Dear colleague,

Two coupled amplitudes are enough to obtain the yield of your nitrogen cell in closed form. The premises are a forward plane wave, an undepleted drive, uniform emitters from $z=0$ to $z=L$, and no absorption behind the exit.

I write the harmonic field as $\mathrm{Re}[E(z)e^{i(k_h z-\omega t)}]$. The intensity absorption length is $\Lambda$, so the field decays at the rate $a=1/(2\Lambda)$. With the drive wavenumber $k_1$ and harmonic order $q$, the mismatch is $\kappa=qk_1-k_h$, and the coherence length is $C=\pi/|\kappa|$. The emitters supply the source $S(z)=s\,e^{i\kappa z}$. Together,
\begin{equation}
\frac{d}{dz}\begin{pmatrix}E\\S\end{pmatrix}
=\begin{pmatrix}-a&1\\0&i\kappa\end{pmatrix}
\begin{pmatrix}E\\S\end{pmatrix},\qquad
\begin{pmatrix}E(0)\\S(0)\end{pmatrix}=\begin{pmatrix}0\\s\end{pmatrix}.
\end{equation}
Two components are the minimum for a homogeneous linear system with constant coefficients: a single amplitude obeying $E'=mE$ with $E(0)=0$ stays zero.

The matrix has the eigenvector $(1,0)^T$ with eigenvalue $-a$, a free wave, and $(1,a+i\kappa)^T$ with eigenvalue $i\kappa$, a driven wave. The initial vector is $s/(a+i\kappa)$ times the driven eigenvector minus the free one. Hence
\begin{equation}
E(L)=s\,\frac{e^{i\kappa L}-e^{-aL}}{a+i\kappa}.
\end{equation}
Squaring the modulus and inserting $a$ and $C$ gives the yield per source strength, $Y=|E(L)/s|^2$:
\begin{equation}
Y=\frac{4\Lambda^2}{1+4\pi^2\Lambda^2/C^2}
\left[1+e^{-L/\Lambda}-2\cos\!\left(\frac{\pi L}{C}\right)e^{-L/(2\Lambda)}\right].
\end{equation}

The general statement adds the emitters slice by slice. A slice at $z$ must cross the remaining length $L-z$, so
\begin{equation}
\frac{E(L)}{s}=\int_0^L e^{i\kappa z}\,e^{-(L-z)/(2\Lambda)}\,dz .
\end{equation}
This integral equals the two-wave result for every $L$, so the small model reproduces the general yield without approximation.

Now the numbers. Take a harmonic at 30 nm and a cell of length 3 mm at 2000 Pa and 300 K. I assume an absorption cross section of 0.002 nm$^2$ per molecule and a coherence length of 5 mm. The ideal-gas density $n=p/(k_BT)$ then gives $\Lambda=1/(n\sigma)=$ 1.04 mm. In units of $4\Lambda^2$, the three routes give:

\begin{center}
\begin{tabular}{ll}
Route & Yield\\
\hline
Exponential of the two-by-two matrix & 0.4457\\
Integral over emitters & 0.4457\\
Closed formula & 0.4457
\end{tabular}
\end{center}

For $L\to\infty$ at the same mismatch, the free wave vanishes and the model gives 0.371. The finite cell yields more, because here $\cos(\pi L/C)<0$ and the two waves reinforce each other at the exit.

For $\kappa\to0$, the formula becomes
\begin{equation}
Y=4\Lambda^2\left(1-e^{-L/(2\Lambda)}\right)^2,
\end{equation}
which is 0.585 in the same units for your cell length. Removing the mismatch at fixed $s$ therefore multiplies the model yield by 1.31.

Cell length $L$ is varied in the plot at fixed $\Lambda=$ 1.04 mm, and the yield is shown in units of $4\Lambda^2$ for $C=$ 5 mm and for $\kappa=0$. With the mismatch, the yield overshoots its long-cell value and then settles to it; without the mismatch, it keeps rising with $L$ and levels off towards 1.

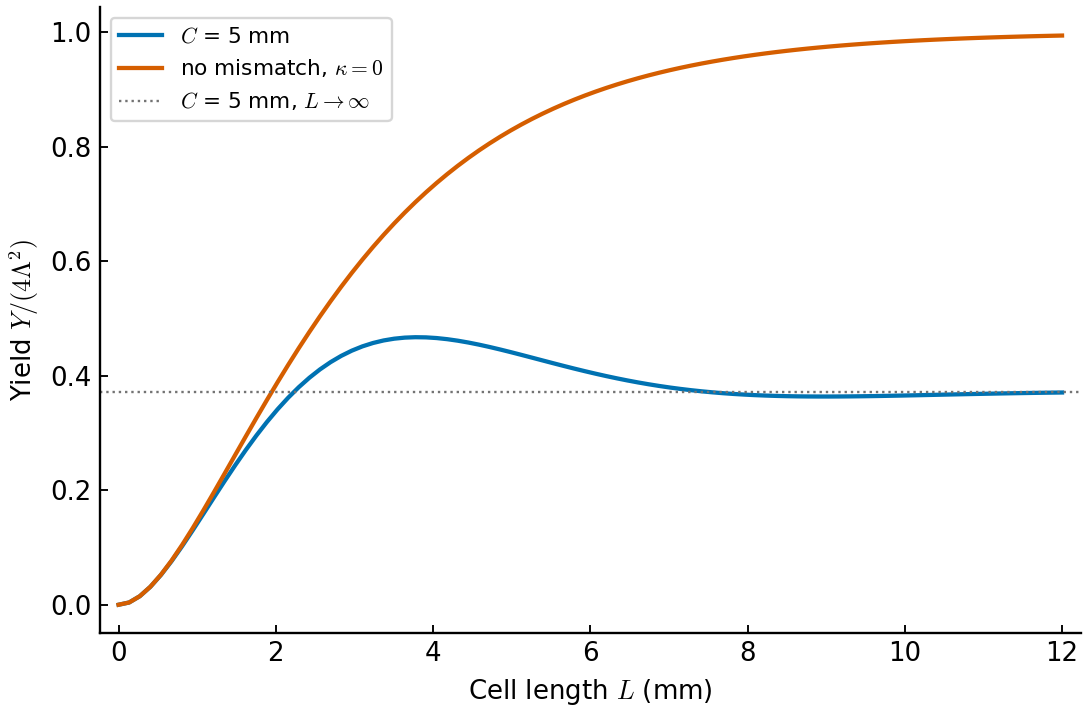

Letting $L\to\infty$ as well leaves the absorption limit $Y=4\Lambda^2$. If $s=nb$, with $b$ and $\sigma$ independent of density, the exit intensity is then proportional to
\begin{equation}
4\Lambda^2|s|^2=\frac{4|b|^2}{\sigma^2}.
\end{equation}
The density cancels: in this limit, added gas brings more emission and a shorter absorption length in compensating amounts.

With best regards,

Your theorist